Dark plating current on an n-type semiconductor in depletion

An n-type semiconductor cathode supplies conduction-band electrons to metal ions at its surface. In depletion, the electrode potential controls how many electrons reach that surface. The current law below follows from this electron density and a rate constant that does not depend on potential. The system is cobalt deposition on bare n-type silicon in the dark, with the overall reaction Co²⁺ + 2 e⁻ → Co.

Conventions

The electrode potential E is measured against a reference electrode in the solution, with ohmic drops in the electrolyte and in the neutral semiconductor subtracted. The elementary charge e is positive. Raising E by ΔE lowers the bulk Fermi level E_F by eΔE on an energy scale fixed to the solution. The cathodic current density i is counted positive. The coordinate x runs from the surface, x = 0, into the semiconductor. The ion concentration c at the surface is an amount per volume, while electron and donor densities are numbers per volume. The number of electrons per deposited ion is z = 2.

Premises

(a) The donor density N_d is uniform and all donors are ionised. The bulk is neutral and holes do not contribute to its charge, so the bulk electron density is N_d.

(b) The conduction band is parabolic and the electrons are nondegenerate, in the bulk and at the surface.

(c) The band edges at the surface are fixed: the conduction-band edge E_cs there keeps its energy relative to the solution when E changes.

(d) Electrons pass from the conduction band to the ions. Transfer through surface states, hole reactions and the reverse reactions are left out of the model.

(e) The first electron transfer is first order in c and in the surface electron density n_s. It forms an intermediate that takes a second conduction-band electron. The amount of intermediate is steady.

(f) Temperature T and surface concentration c are held constant, and the surface remains bare silicon.

Step 1. Electron density and Fermi level

Let a conduction-band state lie k_B T y above the band edge E_c. For a parabolic band the number of states per volume between y and y + dy is

(2/√π) N_c √y dy,   (1)

which defines the effective density of states N_c. The occupation of a state is 1/[1 + exp(y + a)], with a = (E_c − E_F)/(k_B T). For exp(a) ≫ 1 it becomes exp(−a − y). Since

(2/√π) ∫₀^∞ √y exp(−y) dy = 1,   (2)

the electron density is

n = N_c exp[−(E_c − E_F)/(k_B T)].   (3)

In the bulk n = N_d. The bulk edge E_cb therefore lies above the Fermi level by

E_cb − E_F = k_B T ln(N_c/N_d).   (4)

This separation does not depend on the electrode potential.

Step 2. Electrode potential and band bending

At the flat-band potential E_fb the surface and bulk edges coincide, E_cs = E_cb. Now raise the potential from E_fb to E. The bulk Fermi level falls by e(E − E_fb), and by equation (4) the bulk edge falls by the same amount. By premise (c) the surface edge stays where it was. Hence

E_cs − E_cb = e(E − E_fb) ≡ eV.   (5)

The whole change of electrode potential appears as band bending V in the semiconductor. For V > 0 the bands rise towards the surface and electrons are depleted there.

Step 3. Rate of electron transfer

Electrons at the surface have a thermal energy distribution. By equations (1) and (3), their number per volume between y and y + dy is (2/√π) n_s √y exp(−y) dy. Let w(y) be the rate coefficient for transfer from a state at height k_B T y above E_cs. The first transfer then proceeds, in amount per area and time, at the rate

r₁ = c ∫₀^∞ w(y) (2/√π) n_s √y exp(−y) dy = k c n_s,   (6)

with

k = (2/√π) ∫₀^∞ w(y) √y exp(−y) dy.   (7)

The coefficient w depends on the energy of the electron relative to the levels of the ion in solution. Because the surface edge is fixed relative to the solution, a given y keeps the same relative energy at every E. Thus w(y), and with it k, does not change with potential. Its unit is cm⁴ s⁻¹.

In the steady state the second transfer consumes the intermediate as fast as the first one forms it, so r₂ = r₁. The current density is

i = F(r₁ + r₂) = z F k c n_s,   (8)

where F is the Faraday constant. The rate coefficient of the second transfer has dropped out.

Step 4. Supply of electrons through the depletion layer

The surface density n_s follows from transport. Let φ(x) be the electrostatic potential in the semiconductor, with φ = 0 at the inner edge x = W of the depletion layer and φ(0) = −V. Define u = eφ/(k_B T) and v = eV/(k_B T). With a constant diffusion coefficient D and the Einstein relation, the electron number flux towards the surface is

j = D (dn/dx − n du/dx) = D exp(u) d[n exp(−u)]/dx.   (9)

The first term is diffusion towards the surface. The second is drift in the opposite direction, because φ rises with x. Without generation or recombination in the layer, j is independent of x. Divide equation (9) by D exp(u) and integrate from 0 to W, with n(W) = N_d:

(j/D) ∫₀^W exp(−u) dx = N_d − n_s exp(v).   (10)

The reaction consumes the arriving electrons, so j = s n_s with s = z N_A k c, where N_A is the Avogadro constant. The quantity s has the unit of a velocity. Inserting j and solving for n_s gives

n_s = N_d exp(−v)/(1 + δ),   δ = (s/D) ∫₀^W exp(−u − v) dx.   (11)

The potential rises monotonically from −V to 0, so −u ≤ v throughout the layer. The integrand does not exceed 1, and

0 < δ ≤ sW/D.   (12)

The width W follows from Poisson's equation in the depletion approximation, in which the charge density is eN_d for 0 < x < W and zero beyond. With permittivity ε_r ε₀,

d²φ/dx² = −eN_d/(ε_r ε₀).   (13)

The potential and its slope vanish at x = W, which gives

φ = −eN_d (W − x)²/(2ε_r ε₀).   (14)

Setting φ(0) = −V yields

W = [2ε_r ε₀ V/(eN_d)]^(1/2).   (15)

Step 5. The current law

When sW/D ≪ 1, δ can be dropped from equation (11). The electron density then has its equilibrium form n_s = N_d exp(−v), although a current flows. Inserting this and V = E − E_fb in equation (8) gives

i = z F k c N_d exp[−e(E − E_fb)/(k_B T)].   (16)

This is the dark plating current in depletion. Its validity rests on premises (a) to (f), the transport premises of Step 4 and sW/D ≪ 1.

Taking the decadic logarithm of equation (16) and differentiating at constant T, c and N_d gives

dE/d(log₁₀ i) = −(k_B T/e) ln 10.   (17)

At 298.15 K the magnitude is 59.2 mV per decade. The full thermal voltage k_B T/e appears because the potential acts on the electron density n_s and leaves k unchanged.

Step 6. What the donor density changes

The factor N_d in equation (16) gives the dependence on doping at fixed band bending E − E_fb. At fixed electrode potential E, the dependence of E_fb on N_d must also be included.

Let E_C be the potential at which the bulk Fermi level would be level with E_cs, found by linear continuation of the relation between E_F and E. Then E_cs − E_F = e(E − E_C). At flat band this separation equals the one in equation (4), so

E_fb = E_C + (k_B T/e) ln(N_c/N_d).   (18)

Substitution in equation (16) gives

i = z F k c N_c exp[−e(E − E_C)/(k_B T)].   (19)

If the surfaces being compared have the same E_C and the same k, the donor density cancels at fixed E. A tenfold increase of N_d makes E_fb more negative by (k_B T/e) ln 10. The band bending at the given E grows by that amount, and the larger barrier offsets the larger bulk density.

Numerical illustration: cobalt on n-type silicon

Consider donor densities of 10¹⁵, 10¹⁶ and 10¹⁷ cm⁻³ at 300 K, with a Co²⁺ concentration of 100 mol m⁻³ at the surface. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The model uses an assumed rate constant k = 10⁻¹⁷ cm⁴ s⁻¹, an assumed effective density of states N_c = 3 × 10¹⁹ cm⁻³ and an assumed diffusion coefficient D = 30 cm² s⁻¹. The three surfaces share the same E_C and k. The currents are therefore those of the model.

Two comparisons are made. In the first, all electrodes are held at the same potential, E − E_C = 0.40 V. In the second, all have the same band bending, E − E_fb = 0.20 V.

For the lowest doping in the first comparison, equation (18) gives E_fb − E_C = 0.267 V. The band bending is V = 0.40 V − 0.267 V = 0.133 V. The surface electron density is

n_s = N_d exp[−eV/(k_B T)] = 5.72 × 10¹² cm⁻³,

and equation (8) gives i = 1.10 mA cm⁻². The same steps give the other entries. In the table, V and W belong to the first comparison.

N_d (cm⁻³) | E_fb − E_C (V) | V (V) | W (nm) | i at equal E (mA cm⁻²) | i at equal band bending (mA cm⁻²)
10¹⁵ | 0.267 | 0.133 | 415 | 1.10 | 0.0843
10¹⁶ | 0.207 | 0.193 | 158 | 1.10 | 0.843
10¹⁷ | 0.147 | 0.253 | 57.1 | 1.10 | 8.43

At equal electrode potential the current is the same for all three dopings, as equation (19) requires. At equal band bending it rises in proportion to N_d, as equation (16) requires.

The plot below shows the current density of equation (16) against band bending for the three donor densities, with T = 300 K, c = 100 mol m⁻³ and the assumed k held fixed. Along the vertical line, at E − E_fb = 0.20 V, the current rises tenfold from one doping to the next. The horizontal line marks the common current at E − E_C = 0.40 V, which the more heavily doped electrodes reach at larger band bending.

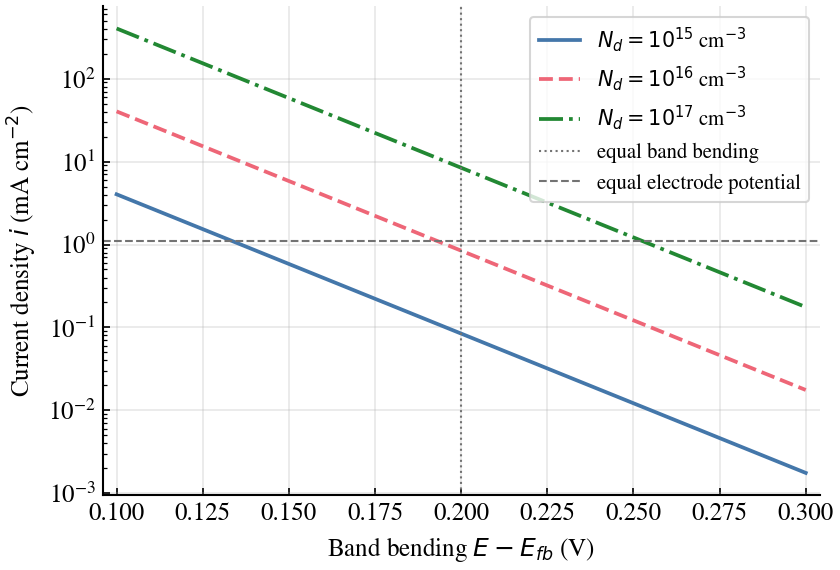

The conditions of the derivation can be checked with the same inputs. The reaction velocity is s = 1200 cm s⁻¹. The widest depletion layer in the two comparisons occurs at the lowest doping with V = 0.20 V, where W = 509 nm. Equation (12) then gives δ ≤ 0.0020, so electron supply through the layer lowers the currents in the table by at most this fraction.

For the nondegeneracy condition, the largest value of exp(−a) in the bulk is N_d/N_c = 0.0033, at the highest doping. In depletion the value at the surface is smaller still.

Holes can be checked with the silicon band gap of 1.12 eV (compiled value, Wing 2021) and an assumed valence-band density of states N_v = 2 × 10¹⁹ cm⁻³. Let the holes be in equilibrium with the bulk Fermi level. Their surface density is N_v exp[−(E_g − E_cs + E_F)/(k_B T)], where E_g is the band gap. Among the tabulated cases it is largest at the lowest doping with V = 0.20 V, where it equals 2.10 × 10⁸ cm⁻³. This is less than one millionth of the donor density, consistent with a space charge formed by ionised donors.

At 300 K, a further rise of the electrode potential by 59.5 mV reduces each current in the table by a factor of ten.